# Transient absorption and the Fano phase: a doubly excited resonance of H⁻

A weak probe pulse excites a dipole, a pump pulse shifts the phase of that dipole while it decays, and the probe spectrum records the shift. The absorption cross-section and the resulting line shape are each derived twice below. At each **Predict** prompt, write down an answer before reading on.

## Conventions and model

We use atomic units ($\hbar=e=m_e=1$) with Gaussian electrodynamics, and $c$ is the speed of light. Fourier transforms are $f(\omega)=\int f(t)\,e^{i\omega t}\,dt$, so a real signal obeys $f(-\omega)=f^*(\omega)$.

The probe field $\mathcal E(t)$ is polarised along $z$ and centred at $t=0$. The pump is centred at $t=\tau$, so for $\tau>0$ it comes second. In the dipole approximation the probe couples to the two electrons through $-\hat d\,\mathcal E(t)$, with $\hat d=-(z_1+z_2)$. The dipole is a functional of the electron density $n$:

$$d(t)=-\int z\,n(\mathbf r,t)\,d^3r .$$

A time-dependent Kohn–Sham system that reproduces $n$ therefore reproduces $d$. Two propagations, one with the probe and one without, define

$$\delta d(t)=d_{\text{pump+probe}}(t)-d_{\text{pump}}(t).$$

We keep $\delta d$ to first order in the probe and to all orders in the pump. Two premises define the signal: the pump field has no Fourier component in the observed frequency window, and the signal is averaged over the two signs $\pm\mathcal E$ of the probe.

The model of H⁻ has a field-free Hamiltonian $H$ and three kinds of state:

- a ground state $|g\rangle$ of energy zero, without a permanent dipole;
- one doubly excited state $|b\rangle$ of energy $\omega_0$;
- one continuum $|E\rangle$, describing an H atom and a detached electron, with $\langle E|E'\rangle=\delta(E-E')$.

The couplings $V=\langle E|H|b\rangle\neq0$, $\mu_b=\langle b|\hat d|g\rangle$ and $\mu_c=\langle E|\hat d|g\rangle$ are real. Four premises complete the model.

1. **Rotating wave.** Write $\delta d=d^++(d^+)^*$, where $d^+$ is linear in the excited-state amplitudes. For $\omega>0$ we replace $\delta d(\omega)$ by $d^+(\omega)$.
2. **Flat continuum.** Within $d^+$, the couplings $V$ and $\mu_c$ are constants, and energy integrals run over the whole real axis with symmetric cut-offs.
3. **Short probe.** The field is $\mathcal E(t)=A\,\delta(t)$, so $\mathcal E(\omega)=A$.
4. **Impulsive pump.** The pump shifts the energy of $|b\rangle$ by $\Delta(t)$ during a vanishingly short interval at $t=\tau$ and leaves the other states alone. It thus multiplies the amplitude of $|b\rangle$ by $e^{i\phi}$, with $\phi=-\int\Delta\,dt$.

For $\tau<0$ the pump finds $|b\rangle$ empty and has no effect, so we take $\tau>0$. Both routes use the abbreviations

$$\Gamma=2\pi V^2,\qquad \epsilon=\frac{\omega-\omega_0}{\Gamma/2},\qquad q_0=\frac{\mu_b}{\pi V\mu_c},$$

$$M=\mu_b-i\pi V\mu_c,\qquad M^2=|M|^2e^{i\phi_0},$$

$$\sigma_c=\frac{4\pi^2\omega\mu_c^2}{c},\qquad \sigma_r=\frac{8\pi\omega|M|^2}{c\,\Gamma}.$$

Since $M=\pi V\mu_c(q_0-i)$, these definitions give

$$\sigma_r e^{i\phi_0}=\sigma_c\,(q_0-i)^2,\qquad \sigma_r=\sigma_c(1+q_0^2),\qquad q_0=-\cot\frac{\phi_0}{2}. \tag{1}$$

If the probe does not couple to the continuum, then $\mu_c=0$, $\sigma_c=0$, $\phi_0=0$ and $|q_0|$ is infinite.

## Route 1: energy balance and the dipole in time

### Work done by the probe

The probe delivers the power $\mathcal E(t)\,\dot d(t)$ to the ion, where $d=d_{\text{pump}}+\delta d$.

> **Predict.** Which of the two parts of $d$ contributes after the average over the sign of the probe?

The product $\mathcal E\,\dot d_{\text{pump}}$ is odd in $\mathcal E$ and averages to zero. The product $\mathcal E\,\delta\dot d$ is even and survives, which is why the pump-alone dipole is subtracted. A time derivative becomes $-i\omega$ under our transform, so Parseval's theorem gives the work

$$W=\int\mathcal E\,\delta\dot d\,dt=\frac1{2\pi}\int_{-\infty}^{\infty}(-i\omega)\,\delta d(\omega)\,\mathcal E^*(\omega)\,d\omega .$$

The integrand at $-\omega$ is the complex conjugate of that at $\omega$. Adding the two gives

$$W=\frac1\pi\int_0^\infty\omega\,\mathrm{Im}\big[\delta d(\omega)\,\mathcal E^*(\omega)\big]\,d\omega .$$

The incident energy per unit area is the time integral of the Poynting flux:

$$\frac{c}{4\pi}\int\mathcal E^2\,dt=\frac{c}{4\pi^2}\int_0^\infty|\mathcal E(\omega)|^2\,d\omega .$$

We take the integrand of $W$ to be the energy that the probe loses per unit frequency at $\omega$. The cross-section is that loss divided by the incident energy per unit area and frequency. Wherever $\mathcal E(\omega)\neq0$,

$$\boxed{\sigma(\omega,\tau)=\frac{4\pi\omega}{c}\,\mathrm{Im}\,\frac{\delta d(\omega)}{\mathcal E(\omega)}} \tag{2}$$

### Eliminating the continuum

To first order in the probe the state is $|g\rangle+u(t)|b\rangle+\int v_E(t)|E\rangle\,dE$. The Schrödinger equation becomes

$$i\dot u=[\omega_0+\Delta(t)]\,u+V\!\int v_E\,dE-\mu_b\mathcal E,$$

$$i\dot v_E=E\,v_E+Vu-\mu_c\mathcal E,$$

and the dipole is $d^+=\mu_bu+\mu_c\int v_E\,dE$. We keep the probe smooth for the moment. With the continuum initially empty, the second equation integrates to

$$v_E(t)=-i\int_{-\infty}^{t}e^{-iE(t-t')}\big[Vu(t')-\mu_c\mathcal E(t')\big]\,dt'.$$

> **Predict.** After integration over $E$, how much of the past does the continuum remember?

It remembers none. The energy integral produces $2\pi\delta(t-t')$. Symmetric cut-offs make this delta function even, and it sits at the end of the time interval, so it counts with half weight:

$$\int v_E\,dE=-i\pi\big[Vu(t)-\mu_c\mathcal E(t)\big].$$

Substitution into the equation for $u$ and into the dipole gives

$$i\dot u=\Big[\omega_0+\Delta(t)-\frac{i\Gamma}{2}\Big]u-M\mathcal E,\qquad d^+=Mu+i\pi\mu_c^2\,\mathcal E . \tag{3}$$

The population $|u|^2$ thus decays at the rate $\Gamma$.

### The dipole and its spectrum

> **Predict.** The factor $M$ enters once in excitation and once in emission. Does the decaying dipole carry $|M|^2$ or $M^2$?

Neither factor in (3) is conjugated, so the dipole carries $M^2$ and with it the phase $\phi_0$. The short probe sets $u(0^+)=iMA$, and the pump multiplies $u$ by $e^{i\phi}$ at $t=\tau$. With $\theta$ the unit step function,

$$d^+(t)=i\pi\mu_c^2A\,\delta(t)+iM^2A\,e^{-i\omega_0t-\Gamma t/2}\big[\theta(t)+(e^{i\phi}-1)\,\theta(t-\tau)\big].$$

Each step function calls for the same integral, with $t_0=0$ or $t_0=\tau$:

$$\int_{t_0}^\infty i\,e^{i(\omega-\omega_0)t-\Gamma t/2}\,dt=-\frac2\Gamma\,\frac{e^{(i\epsilon-1)\Gamma t_0/2}}{\epsilon+i}.$$

Inserting the transformed dipole into (2) gives

$$\sigma(\omega,\tau)=\sigma_c+\sigma_r\,\mathrm{Im}\left\{-\frac{e^{i\phi_0}}{\epsilon+i}\Big[1+(e^{i\phi}-1)\,e^{(i\epsilon-1)\Gamma\tau/2}\Big]\right\}. \tag{4}$$

### Completing the square

Let the pump follow the probe at once, $\tau\to0^+$. The square bracket in (4) becomes $e^{i\phi}$. With the total phase $\Phi=\phi_0+\phi$,

$$\sigma(\omega,0^+)=\sigma_c+\sigma_r\,\frac{\cos\Phi-\epsilon\sin\Phi}{1+\epsilon^2}.$$

For $\Phi=0$ the resonant term is a Lorentzian in $\epsilon$. A Fano profile with parameter $q$ is defined as $(q+\epsilon)^2/(1+\epsilon^2)$.

> **Predict.** Which constant, added to the fraction containing $\Phi$, turns its numerator into a perfect square in the Fano form with a positive coefficient?

The constant is $\sin^2(\Phi/2)$. The half-angle formulas give

$$\cos\Phi-\epsilon\sin\Phi+(1+\epsilon^2)\sin^2\frac\Phi2=\Big(\cos\frac\Phi2-\epsilon\sin\frac\Phi2\Big)^2 .$$

For $\sin(\Phi/2)\neq0$ the right side is $\sin^2(\Phi/2)\,(q+\epsilon)^2$ with $q=-\cot(\Phi/2)$. Because $\sin^2(\Phi/2)=1/(1+q^2)$,

$$\boxed{\sigma(\omega,0^+)=\sigma_c+\frac{\sigma_r}{1+q^2}\left[\frac{(q+\epsilon)^2}{1+\epsilon^2}-1\right],\qquad q=-\cot\frac{\phi_0+\phi}{2}} \tag{5}$$

For $\mu_c=0$ the line without the pump is a Lorentzian and $\phi_0=0$. The impulsive phase then turns it into a Fano profile, lowered by an offset, with

$$q=-\cot\frac{\phi}{2}.$$

## Route 2: wave propagation and stationary states

### Transmission through a thin sheet

Place $N$ independent ions per unit area in the plane $x=0$, and let the probe arrive as a plane wave along $x$. The polarisation is $N\,d(t)\,\delta(x)$. With $k=\omega/c$, Maxwell's equations give for the total field $\mathcal E_{\text{tot}}$

$$\big(\partial_x^2+k^2\big)\,\mathcal E_{\text{tot}}(x,\omega)=-4\pi k^2N\,d(\omega)\,\delta(x).$$

The sheet radiates an outgoing wave $B\,e^{ik|x|}$.

> **Predict.** Is the radiated field in phase with the dipole? Which part of the dipole can then change the transmitted intensity at first order in $N$?

The slope of the outgoing wave jumps by $2ikB$ at the sheet. The wave equation sets this jump equal to $-4\pi k^2Nd$, so $B=2\pi ikNd$. The radiated field is a quarter cycle out of phase with the dipole, so the part of the dipole in quadrature with the probe changes the intensity.

The pump field is absent from the observed window, and the transmitted amplitude there is $\mathcal E+2\pi ikN(d_{\text{pump}}+\delta d)$. Its squared modulus is

$$|\mathcal E|^2-4\pi kN\,\mathrm{Im}\big[(d_{\text{pump}}+\delta d)\,\mathcal E^*\big]+O(N^2).$$

The radiated field changes the dipoles at order $N$, which affects this expression at order $N^2$. The sign average removes the term in $d_{\text{pump}}$, leaving the transmittance

$$T(\omega)=1-4\pi kN\,\mathrm{Im}\,\frac{\delta d(\omega)}{\mathcal E(\omega)}+O(N^2).$$

On this route the cross-section is defined by Beer's law, $T=e^{-N\sigma}$, as $N\to0$. Comparing the first-order terms gives

$$\sigma(\omega,\tau)=\frac{4\pi\omega}{c}\,\mathrm{Im}\,\frac{\delta d(\omega)}{\mathcal E(\omega)}, \tag{6}$$

in agreement with (2).

### Diagonalising the ion

We seek real eigenstates of $H$ in the form

$$|\Psi_E\rangle=\beta_E|b\rangle+\int\gamma_{E'}|E'\rangle\,dE'.$$

Projecting $H|\Psi_E\rangle=E|\Psi_E\rangle$ on $|E'\rangle$ and on $|b\rangle$ gives

$$(E-E')\,\gamma_{E'}=V\beta_E,\qquad (E-\omega_0)\,\beta_E=V\!\int\gamma_{E'}\,dE'.$$

With P denoting the principal value, the first equation has the solution

$$\gamma_{E'}=V\beta_E\Big[\mathrm P\frac1{E-E'}+\zeta\,\delta(E-E')\Big].$$

The principal-value integral vanishes for a flat continuum. The second equation then fixes $\zeta=(E-\omega_0)/V^2=\pi\epsilon_E$, where $\epsilon_E=2(E-\omega_0)/\Gamma$.

To normalise the state, multiply the square bracket by $e^{iE'y}$ and integrate over $E'$. The result is the wave $e^{iEy}(\zeta-i\pi\,\mathrm{sgn}\,y)$, of squared modulus $\zeta^2+\pi^2$. A bare continuum state gives $e^{iEy}$, of modulus one. The same delta-function normalisation therefore requires $V^2\beta_E^2(\zeta^2+\pi^2)=1$, or

$$\beta_E^2=\frac{2}{\pi\Gamma\,(1+\epsilon_E^2)}.$$

This integrates over $E$ to one, so the states $|\Psi_E\rangle$ exhaust $|b\rangle$. Their transition dipoles are

$$D_E=\langle\Psi_E|\hat d|g\rangle=\beta_E\,(\mu_b+\pi V\mu_c\,\epsilon_E).$$

> **Predict.** Is there an energy at which the probe cannot excite the ion?

For $\mu_c\neq0$ there is one. At $\epsilon_E=-q_0$ the path through $|b\rangle$ cancels the path through the continuum, and

$$D_E^2=\mu_c^2\,\frac{(q_0+\epsilon_E)^2}{1+\epsilon_E^2}.$$

### The pump as a phase operator

The probe acts as $e^{iA\hat d}$ and creates the first-order state $iA\,\hat d|g\rangle$. The pump acts as

$$U=1+(e^{i\phi}-1)\,|b\rangle\langle b|.$$

For $t>\tau$ the dipole is $d^+(t)=iA\,\langle g|\hat d\,e^{-iH(t-\tau)}\,U\,e^{-iH\tau}\hat d|g\rangle$, and for $0<t<\tau$ the operator $U$ is absent. Expanding in the eigenstates gives

$$\frac{d^+(t)}{iA}=\theta(t)\!\int D_E^2\,e^{-iEt}\,dE+(e^{i\phi}-1)\,\theta(t-\tau)\,G(t-\tau)\,G(\tau), \tag{7}$$

where $G(t)=\int\beta_ED_E\,e^{-iEt}\,dE$. The same $G$ appears twice because $\beta_E$ and $D_E$ are real.

The first term of (7) contributes $\int D_E^2\,dE/(E-\omega-i0)$ to $d^+(\omega)/A$. By the Sokhotski–Plemelj formula its imaginary part is $\pi D_\omega^2$. Equation (6) then gives the cross-section without the pump:

$$\sigma_0=\sigma_c\,\frac{(q_0+\epsilon)^2}{1+\epsilon^2}.$$

For any real $q$, partial fractions give

$$\frac{(q+\epsilon)^2}{1+\epsilon^2}=1+\mathrm{Im}\left[-\frac{(q-i)^2}{\epsilon+i}\right]. \tag{8}$$

With (1) this yields $\sigma_0=\sigma_c+\sigma_r\,\mathrm{Im}[-e^{i\phi_0}/(\epsilon+i)]$, a form that also holds in the limit $\mu_c\to0$.

The second term of (7) needs

$$G(t)=\frac{e^{-i\omega_0t}}{\pi}\int_{-\infty}^{\infty}\frac{\mu_b+\pi V\mu_c\,s}{1+s^2}\,e^{-is\Gamma t/2}\,ds ,$$

where $s=\epsilon_E$ is the integration variable.

> **Predict.** Every eigenstate is stationary. Where does a decay come from, and which pole supplies it?

The decay comes from dephasing among the eigenstates. For $t>0$ Jordan's lemma lets us close the contour clockwise in the lower half-plane, around $s=-i$. The numerator there equals $M$, so

$$G(t)=M\,e^{-i\omega_0t-\Gamma t/2},\qquad t>0 .$$

Hence $G(t-\tau)G(\tau)=M^2e^{-i\omega_0t-\Gamma t/2}$. Transforming this product over $t>\tau$ and using (6) gives the change caused by the pump:

$$\sigma-\sigma_0=\sigma_r\,\mathrm{Im}\left[-\frac{e^{i\phi_0}\,(e^{i\phi}-1)\,e^{(i\epsilon-1)\Gamma\tau/2}}{\epsilon+i}\right]. \tag{9}$$

Adding $\sigma_0$ reproduces (4) at every positive delay.

### Reading the Fano parameter from the pole

As $\tau\to0^+$, the sum of $\sigma_0$ and (9) becomes $\sigma_c+\sigma_r\,\mathrm{Im}[-e^{i\Phi}/(\epsilon+i)]$, with $\Phi=\phi_0+\phi$.

> **Predict.** Compare this with (8). What condition makes the two pole terms proportional, with a positive factor?

Their coefficients must have the same phase. Since $|q-i|^2=1+q^2$, the condition is

$$e^{i\Phi}=\frac{(q-i)^2}{1+q^2}=\frac{q-i}{q+i}.$$

This equation is linear in $q$, with the solution

$$q=i\,\frac{1+e^{i\Phi}}{1-e^{i\Phi}}=-\cot\frac\Phi2 .$$

By (8), the resonant term is then $\sigma_r/(1+q^2)$ times the Fano profile minus one. This is (5), and a line that starts as a Lorentzian again has $q=-\cot(\phi/2)$.

## What each route assumes

**Both routes** use the dipole approximation, first order in the probe, the sign average and a window free of pump light. Neither derivation of the cross-section formula uses the model ion. Premises 1 to 4 enter the line shape (4), and (5) needs $\tau\to0^+$ as well. In $q=-\cot(\Phi/2)$, the phase is defined so that $e^{i\Phi}$ multiplies a dipole oscillating as $e^{-i\omega_0t}$.

**Route 1** makes three further assumptions.

- The probe loses the energy that it delivers as work to a single ion. No sample geometry enters.
- The integrand of $W$ is the loss at each frequency. This is a premise, because an integral does not fix its integrand.
- The excited states are empty before the probe. The flat continuum then has no memory, which gives (3).

Equation (3) holds for any $\Delta(t)$ and any weak $\mathcal E(t)$, so this route brings in the two impulsive premises at the stage of solving it.

**Route 2** makes three different assumptions.

- The ions are independent and form a sheet dilute enough for first order in $N$. The loss at each frequency then follows from Maxwell's equations, which proves the second premise of Route 1 for this geometry.
- The states $|\Psi_E\rangle$ are complete among the excited states. The flat continuum removes the principal-value shift and leaves $G$ with a single contributing pole.
- Both pulses are instantaneous from the outset, so that $H$ governs the motion before and after each.

At $t=0$ the symmetric integral for $G$ equals $\mu_b$, whereas $G(0^+)=M$. For $\mu_c\neq0$ the order of limits therefore matters: the continuum is made flat first, and the delay is sent to zero afterwards.

## Consequences for the model ion

> **Predict.** Can the cross-section (5) be negative?

The Fano profile lies between $0$, reached at $\epsilon=-q$, and $1+q^2$, reached at $\epsilon=1/q$. The upper bound is the Cauchy–Schwarz inequality. For $\mu_c\neq0$ the common factor $\omega$ cancels in $\sigma/\sigma_c$, and (1) and (5) give

$$\Big(\frac{\sigma}{\sigma_c}\Big)_{\min}=\frac{q^2-q_0^2}{1+q^2},\qquad \Big(\frac{\sigma}{\sigma_c}\Big)_{\max}=1+\frac{(1+q_0^2)\,q^2}{1+q^2}.$$

The minimum is negative when $|q|<|q_0|$. There $T>1$, and the probe gains energy at that frequency.

Take an assumed width $\Gamma$ of 20 meV and an assumed $q_0$ of 4. All numbers that follow belong to this model. The lifetime $\hbar/\Gamma$ is 32.9 fs, and $\phi_0$ is −0.490 rad. An assumed upward level shift of 0.5 eV, lasting an assumed 1 fs and treated as impulsive, gives a phase $\phi$ of −0.760 rad. The table compares this phase with three others at $\tau\to0^+$.

| $\phi$ (rad) | $q$ | Detuning $-q\Gamma/2$ of the minimum (meV) | Minimum of $\sigma/\sigma_c$ | Maximum of $\sigma/\sigma_c$ |
|---|---|---|---|---|
| 0 | 4 | −40 | 0 | 17 |
| −0.760 | 1.39 | −13.9 | −4.82 | 12.2 |
| $\pi/2$ | −1.67 | 16.7 | −3.50 | 13.5 |
| $\pi$ | −0.250 | 2.50 | −15 | 2 |

> **Predict.** Which pump phase removes the asymmetry and leaves a symmetric peak?

The phase $\phi=-\phi_0$ makes $\Phi=0$. The line is then a Lorentzian on the background $\sigma_c$, with a peak $\sigma/\sigma_c=2+q_0^2$, equal to 18 in the model.

The plot below shows $\sigma/\sigma_c$ from (5) against the detuning for the four phases of the table and for the symmetric case $\phi=-\phi_0$, with $\Gamma$ = 20 meV, $q_0$ = 4 and $\tau\to0^+$. Without the pump the profile just touches zero at −40 meV, whereas the assumed pump, with $\phi$ = −0.760 rad, pushes the minimum below zero, where the probe gains energy. The phase $\pi/2$ moves the minimum to the other side of the resonance, and $\pi$ turns the line into a deep, nearly symmetric dip.

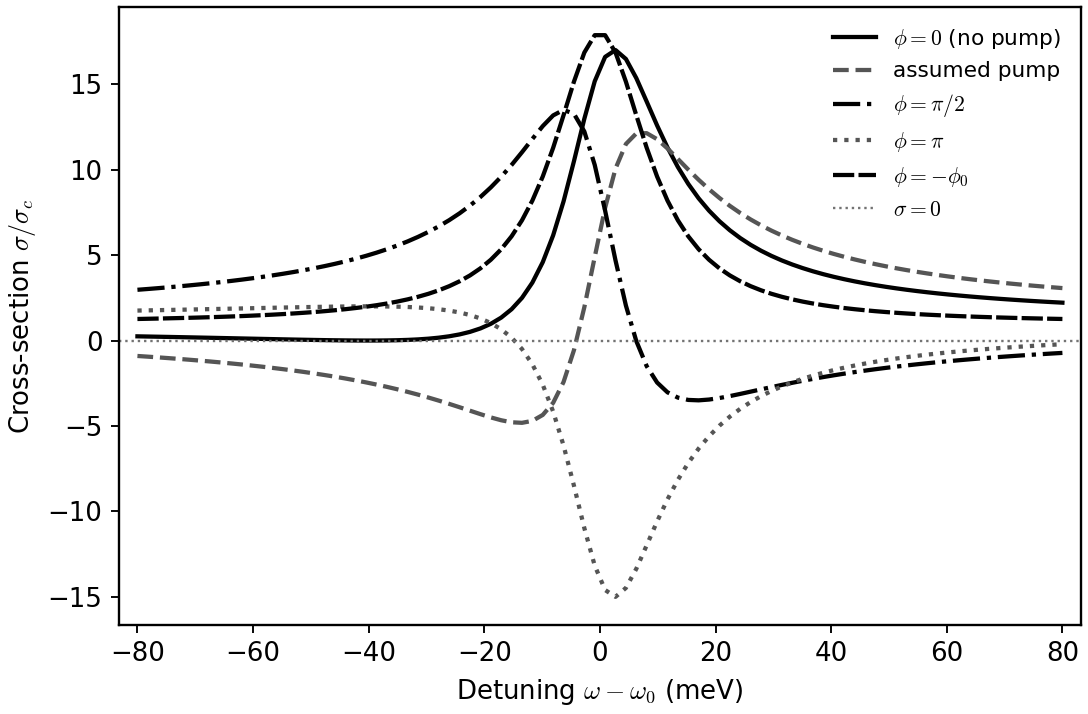

> **Predict.** How short must the delay be for (5) to describe the line?

Put $w=(i\epsilon-1)\Gamma\tau/2$ in (4). Then $|w|=|\epsilon+i|\,\Gamma\tau/2$, and $|e^w-1|\le|w|$ because $\mathrm{Re}\,w\le0$. With $|e^{i\phi}-1|=2|\sin(\phi/2)|$, we find at every frequency

$$|\sigma(\omega,\tau)-\sigma(\omega,0^+)|\le\sigma_r\,\Gamma\tau\,\Big|\sin\frac\phi2\Big| .$$

A delay short compared with the lifetime is thus sufficient. For the assumed pump at a delay of 2 fs, the bound is 0.0225 $\sigma_r$, or 0.383 $\sigma_c$. This is smaller than the magnitude of the negative minimum in the table, so the gain survives at that delay.

At longer delays the pump-induced term (9) carries fringes of period $2\pi/\tau$ in $\omega$. Their amplitude falls as $e^{-\Gamma\tau/2}$, and the line returns to the Fano profile with parameter $q_0$.